\section{Equilibrium shifts in a reacting ideal gas}

At fixed pressure, adding a reactant can drive a reaction backwards, so that more of that reactant forms. This page derives how far an equilibrium moves when temperature, pressure or the supplied amounts change, and finds the composition at which this exception sets in.

\subsection{Premises and conventions}

\begin{itemize}
\item One reaction, $0=\sum_i\nu_i A_i$, takes place. The numbers $\nu_i$ are negative for reactants, positive for products and zero for inert species. There is at least one reactant and one product. We write $\Delta\nu=\sum_i\nu_i$.
\item The mixture is an ideal gas at uniform temperature $T$ and pressure $p$.
\item The amount of species $i$ is
\begin{equation}
n_i=b_i+\nu_i\xi ,\qquad n=\sum_i n_i=\sum_i b_i+\Delta\nu\,\xi ,
\label{eq:amounts}
\end{equation}
where $b_i$ is the amount supplied and $\xi$ is the extent of reaction, in moles. The extent is negative if the reaction has run from right to left. Mole fractions are $x_i=n_i/n$.
\item ``Adding $j$'' means raising $b_j$ while all other $b_i$ stay fixed. The reaction then readjusts $\xi$, so the change of $n_j$ generally differs from the amount added.
\item The supplied amounts leave $\xi$ an interval of nonzero length in which all reacting species have $n_i>0$.
\end{itemize}

The chemical potentials of the ideal mixture are
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{x_i\,p}{p^\circ},
\label{eq:mu}
\end{equation}
with $p^\circ$ the standard pressure.

\subsection{The equilibrium condition}

The Gibbs energy obeys
\begin{equation}
dG=-S\,dT+V\,dp+\sum_i\mu_i\,dn_i .
\label{eq:dG}
\end{equation}
At fixed $T$, $p$ and supplied amounts, \eqref{eq:amounts} gives $dn_i=\nu_i\,d\xi$. The slope of $G$ along the reaction is therefore
\begin{equation}
D\equiv\left(\frac{\partial G}{\partial\xi}\right)_{T,p,b}=\sum_i\nu_i\mu_i .
\label{eq:D}
\end{equation}
By the second law, $G$ is a minimum at equilibrium under fixed $T$ and $p$. At a minimum inside the allowed interval the slope vanishes, so $D=0$. Inserting \eqref{eq:mu} gives
\begin{equation}
D=\Delta G^\circ(T)+RT\left[\sum_i\nu_i\ln x_i+\Delta\nu\ln\frac{p}{p^\circ}\right],
\label{eq:Dideal}
\end{equation}
where $\Delta G^\circ=\sum_i\nu_i\mu_i^\circ$. With $K=\exp(-\Delta G^\circ/RT)$, the condition $D=0$ becomes
\begin{equation}
\prod_i x_i^{\nu_i}=K\left(\frac{p}{p^\circ}\right)^{-\Delta\nu}.
\label{eq:K}
\end{equation}

\subsection{The curvature is positive}

The size of every shift is governed by the second derivative $G_2=(\partial D/\partial\xi)_{T,p,b}$. From $\ln x_i=\ln n_i-\ln n$ and \eqref{eq:amounts},
\begin{equation}
\frac{\partial\ln x_i}{\partial\xi}=\frac{\nu_i}{n_i}-\frac{\Delta\nu}{n}.
\label{eq:dlnx}
\end{equation}
Multiplying by $RT\nu_i$ and summing over $i$ yields
\begin{equation}
G_2=RT\left[\sum_i\frac{\nu_i^2}{n_i}-\frac{(\Delta\nu)^2}{n}\right].
\label{eq:G2}
\end{equation}
The bracket is a difference, so its sign needs a proof. Consider the sum of squares
\begin{equation}
\sum_i n_i\left(\frac{\nu_i}{n_i}-\frac{\Delta\nu}{n}\right)^2
=\sum_i\frac{\nu_i^2}{n_i}-2\,\frac{\Delta\nu}{n}\sum_i\nu_i+\frac{(\Delta\nu)^2}{n^2}\sum_i n_i .
\label{eq:squares}
\end{equation}
Since $\sum_i\nu_i=\Delta\nu$ and $\sum_i n_i=n$, the last two terms add up to $-(\Delta\nu)^2/n$. The right-hand side is thus the bracket in \eqref{eq:G2}. The left-hand side cannot be negative. It would vanish only if $\nu_i/n_i$ had the same value for every species, which is impossible because reactants and products have $\nu_i$ of opposite sign. Hence
\begin{equation}
G_2>0 .
\label{eq:positive}
\end{equation}

Two consequences follow. First, $D$ increases strictly with $\xi$. It tends to $+\infty$ where a reactant runs out, since there $\nu_i\ln x_i\to+\infty$, and to $-\infty$ where a product runs out. So $D$ has one zero, and there is one equilibrium. Second, since $G_2\neq0$, the implicit function theorem makes the equilibrium extent a differentiable function of $T$, $p$ and the $b_j$.

\subsection{The three shifts}

Compare two neighbouring equilibria. Since $D=0$ in both,
\begin{equation}
0=\frac{\partial D}{\partial T}\,dT+\frac{\partial D}{\partial p}\,dp+G_2\,d\xi+\sum_j\frac{\partial D}{\partial b_j}\,db_j .
\label{eq:total}
\end{equation}
Each partial derivative is taken with the other variables, including $\xi$, held fixed. We evaluate them in turn.

\paragraph{Temperature.} Equality of the mixed second derivatives of $G$ in \eqref{eq:dG} gives $\partial\mu_i/\partial T=-S_i$, where $S_i$ is the partial molar entropy. Hence $\partial D/\partial T=-\Delta S$ with $\Delta S=\sum_i\nu_iS_i$. The relation $\mu_i=H_i-TS_i$ gives $D=\Delta H-T\Delta S$, with $\Delta H=\sum_i\nu_iH_i$. At equilibrium $D=0$, so $\Delta S=\Delta H/T$ and
\begin{equation}
\frac{\partial D}{\partial T}=-\frac{\Delta H}{T}.
\label{eq:DT}
\end{equation}

\paragraph{Pressure.} In the same way $\partial\mu_i/\partial p=V_i$, the partial molar volume. From \eqref{eq:mu} it equals $RT/p$ for every species, so
\begin{equation}
\frac{\partial D}{\partial p}=\Delta V=\frac{\Delta\nu\,RT}{p}.
\label{eq:Dp}
\end{equation}

\paragraph{Supplied amount.} At fixed $\xi$, raising $b_j$ by $db_j$ raises both $n_j$ and $n$ by $db_j$. The term $\nu_j\ln n_j$ in \eqref{eq:Dideal} contributes $\nu_j/n_j$, and $-\Delta\nu\ln n$ contributes $-\Delta\nu/n$. Therefore
\begin{equation}
\frac{\partial D}{\partial b_j}=RT\left(\frac{\nu_j}{n_j}-\frac{\Delta\nu}{n}\right).
\label{eq:Db}
\end{equation}
For an inert species the first term is absent.

Changing one variable at a time in \eqref{eq:total} and solving for $d\xi$ gives
\begin{equation}
\left(\frac{\partial\xi}{\partial T}\right)_{p,b}=\frac{\Delta H}{T\,G_2},
\qquad
\left(\frac{\partial\xi}{\partial p}\right)_{T,b}=-\frac{\Delta V}{G_2},
\label{eq:shiftTp}
\end{equation}
\begin{equation}
\left(\frac{\partial\xi}{\partial b_j}\right)_{T,p}=-\frac{RT}{G_2}\left(\frac{\nu_j}{n_j}-\frac{\Delta\nu}{n}\right).
\label{eq:shiftb}
\end{equation}

Because $G_2>0$, the numerators fix the directions. Heating moves the reaction in its endothermic direction. Compression moves it towards the side with the smaller volume. For an added species two terms can compete, and the sign requires a closer look.

\subsection{When adding a species produces more of it}

The reaction changes the amount of $j$ by $\nu_j\,d\xi$. Per mole of $j$ added, this is
\begin{equation}
\nu_j\left(\frac{\partial\xi}{\partial b_j}\right)_{T,p}
=-\frac{RT\,\nu_j^2}{n_j\,G_2}\left(1-\frac{\Delta\nu}{\nu_j}\,x_j\right),
\qquad \nu_j\neq0 .
\label{eq:produced}
\end{equation}
The factor in front of the bracket is negative. If the bracket is positive, the reaction consumes $j$. If the bracket is negative, the reaction produces still more $j$. The second case requires $x_j\Delta\nu/\nu_j>1$. As $x_j>0$, this is equivalent to
\begin{equation}
\nu_j\,\Delta\nu>0
\quad\text{and}\quad
x_j>\frac{\nu_j}{\Delta\nu}.
\label{eq:exception}
\end{equation}

A mole fraction at equilibrium is below 1, because reactants and products are both present. The exception can therefore occur only if $\nu_j$ and $\Delta\nu$ have the same sign and $|\nu_j|<|\Delta\nu|$. The threshold contains neither $K$ nor $\Delta H$; $K$ affects whether the equilibrium composition lies above it.

The two terms in \eqref{eq:shiftb} show the mechanism. The term with $\nu_j/n_j$ is the response to the larger amount of $j$, and it opposes the addition. The term with $\Delta\nu/n$ is the response to dilution: at fixed $p$, the added gas lowers the partial pressures of all other species. Dilution favours the side with more molecules. If $j$ stands on that side and $x_j>\nu_j/\Delta\nu$, dilution wins.

The exception also persists during a finite addition. Suppose $x_j$ reached the threshold from above while $j$ was being added. At the threshold $d\xi=0$, so $dn_j=dn=db_j$ and
\begin{equation}
\frac{dx_j}{db_j}=\frac{1-x_j}{n}>0 .
\label{eq:crossing}
\end{equation}
The fraction can thus cross the threshold upwards but not downwards. Once \eqref{eq:exception} holds, every further portion of $j$ added at the same $T$ and $p$ makes the reaction produce more $j$.

\subsection{The same addition at fixed volume}

The dilution term comes from holding $p$ fixed. To see this, hold $V$ fixed instead and insert $x_ip=n_iRT/V$ in \eqref{eq:mu}:
\begin{equation}
D=\Delta G^\circ+RT\sum_i\nu_i\ln\frac{n_iRT}{Vp^\circ}.
\label{eq:DV}
\end{equation}
The condition $D=0$ still holds, since the minimum of the Helmholtz energy at fixed $T$ and $V$ also requires $\sum_i\nu_i\mu_i=0$. Now $\partial D/\partial\xi=RT\sum_i\nu_i^2/n_i$, and for a reacting species $\partial D/\partial b_j=RT\nu_j/n_j$. Consequently
\begin{equation}
\nu_j\left(\frac{\partial\xi}{\partial b_j}\right)_{T,V}
=-\frac{\nu_j^2/n_j}{\sum_i\nu_i^2/n_i}<0 .
\label{eq:fixedV}
\end{equation}
At fixed volume the reaction consumes part of any reacting species that is added, and an inert species causes no shift.

\subsection{Pure dilution: steam in ethane cracking}

For $\mathrm{C_2H_6}\rightleftharpoons\mathrm{C_2H_4}+\mathrm{H_2}$ with steam as an inert diluent, $\Delta\nu=1$. Supply 1 mol of ethane and $r$ mol of steam, and let $\alpha$ be the fraction of ethane converted. The amounts in moles are $1-\alpha$, $\alpha$, $\alpha$ and $r$, with total $1+r+\alpha$. Equation \eqref{eq:shiftb} with $\nu_j=0$ gives
\begin{equation}
\left(\frac{\partial\alpha}{\partial r}\right)_{T,p}
=\frac{\dfrac{1}{1+r+\alpha}}{\dfrac{1}{1-\alpha}+\dfrac{2}{\alpha}-\dfrac{1}{1+r+\alpha}}
=\frac{\alpha(1-\alpha)}{2+(2-\alpha)r}>0 .
\label{eq:steam}
\end{equation}
Steam added at fixed pressure raises the equilibrium conversion. None of the reacting species can show the exception: the threshold $\nu_j/\Delta\nu$ equals 1 for both products, which no mole fraction reaches, and for ethane $\nu_j\Delta\nu<0$.

\subsection{Numerical illustration: ammonia process gas in nitrogen}

A diluent that also takes part in the reaction brings out both terms. Consider a process gas of ammonia in a nitrogen carrier, in which
\begin{equation}
\mathrm{N_2}+3\,\mathrm{H_2}\rightleftharpoons2\,\mathrm{NH_3},
\qquad \Delta\nu=-2,
\label{eq:ammonia}
\end{equation}
has come to equilibrium. Nitrogen is a reactant with $\nu=-1$, so its threshold is $x_{\mathrm{N_2}}=1/2$. For hydrogen the threshold would be $3/2$, which is out of reach.

The gas is held at 500~K and 100~kPa, with $p^\circ=$ 100~kPa. Supplied are 3~mol of $\mathrm{N_2}$, 1~mol of $\mathrm{NH_3}$ and no hydrogen. The model uses an assumed equilibrium constant $K=$ 0.1 and an assumed reaction enthalpy $\Delta H=$ −100~kJ/mol at this temperature.

\paragraph{Composition.} The amounts are $n_{\mathrm{N_2}}=b_{\mathrm{N_2}}-\xi$, $n_{\mathrm{H_2}}=-3\xi$ and $n_{\mathrm{NH_3}}=b_{\mathrm{NH_3}}+2\xi$. Equation \eqref{eq:K} becomes
\begin{equation}
\frac{n_{\mathrm{NH_3}}^2\,n^2}{n_{\mathrm{N_2}}\,n_{\mathrm{H_2}}^3}=K\left(\frac{p}{p^\circ}\right)^2 .
\label{eq:solve}
\end{equation}
Its root is $\xi=$ −0.416~mol; the negative sign means that ammonia has decomposed. The equilibrium gas contains

\begin{center}
\begin{tabular}{lcc}
Species & Amount / mol & Mole fraction \\
\hline
$\mathrm{N_2}$ & 3.42 & 0.707 \\
$\mathrm{H_2}$ & 1.25 & 0.258 \\
$\mathrm{NH_3}$ & 0.168 & 0.0349
\end{tabular}
\end{center}

The nitrogen fraction exceeds $1/2$, so the exception applies.

\paragraph{Shifts.} Equation \eqref{eq:G2} reads
\begin{equation}
G_2=RT\left[\frac{1}{n_{\mathrm{N_2}}}+\frac{9}{n_{\mathrm{H_2}}}+\frac{4}{n_{\mathrm{NH_3}}}-\frac{4}{n}\right],
\label{eq:G2num}
\end{equation}
which gives 126~kJ/mol$^2$. From \eqref{eq:shiftTp}, $\xi$ changes by −1.58~mmol per kelvin of heating and by 0.657~mmol per kilopascal of compression. For added nitrogen, \eqref{eq:shiftb} becomes
\begin{equation}
\left(\frac{\partial\xi}{\partial b_{\mathrm{N_2}}}\right)_{T,p}
=\frac{RT}{n_{\mathrm{N_2}}G_2}-\frac{2RT}{n\,G_2}.
\label{eq:nitrogen}
\end{equation}
Per mole of nitrogen added, the first term contributes 9.62~mmol and the dilution term −13.6~mmol. Their sum is −3.98~mmol: the added reactant drives the reaction backwards.

\paragraph{A finite addition.} Now add 1~mol of nitrogen at the same $T$ and $p$, and solve \eqref{eq:solve} again. The ammonia falls from 0.1685~mol to 0.1608~mol. The nitrogen in the gas rises by 1.0039~mol, which is more than was added.

The supplied nitrogen $b_{\mathrm{N_2}}$ is varied in the figure, which shows the equilibrium amount of ammonia at 500~K and 100~kPa, with $b_{\mathrm{NH_3}}=$ 1~mol, no supplied hydrogen and $K=$ 0.1. The ammonia first rises as nitrogen is added, peaks where $x_{\mathrm{N_2}}$ reaches its threshold $1/2$, and then falls. The marked threshold lies at $b_{\mathrm{N_2}}=b_{\mathrm{NH_3}}$, because the amounts above then give $n_{\mathrm{N_2}}=n/2$ for any $\xi$.

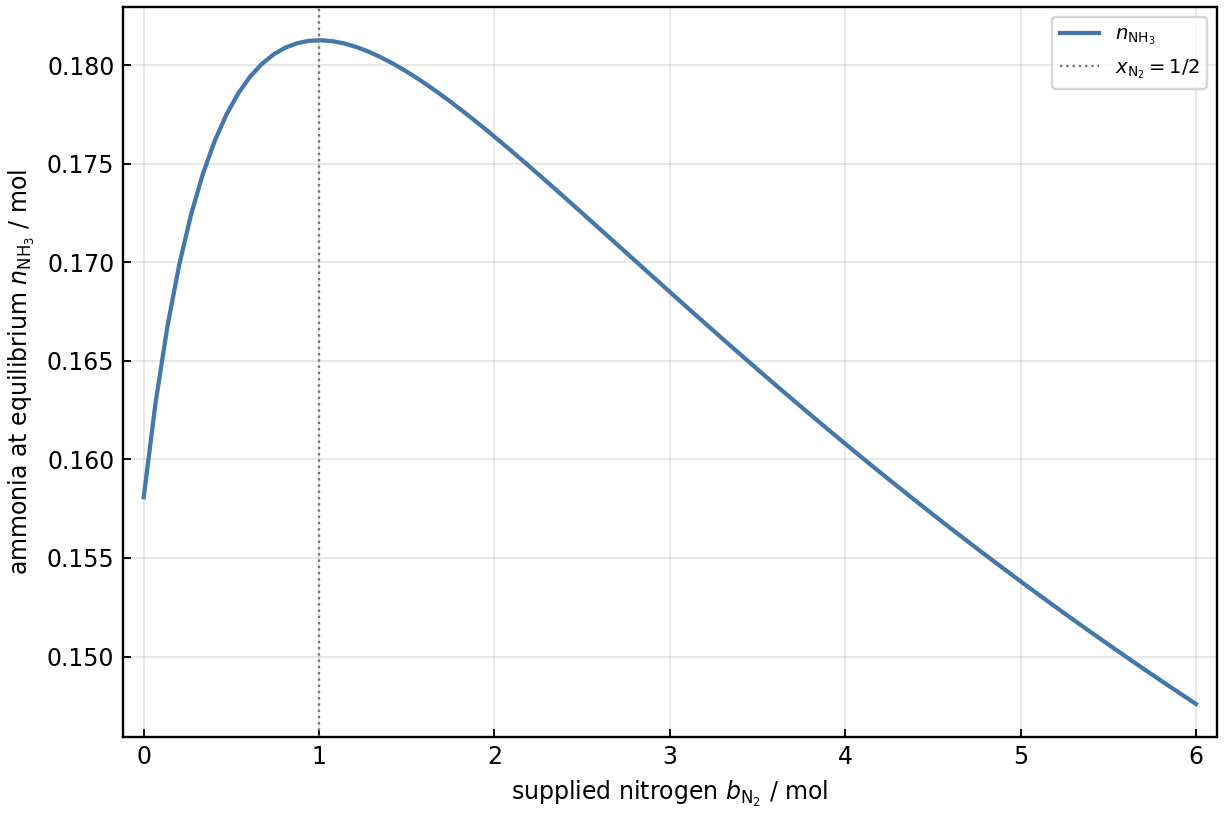

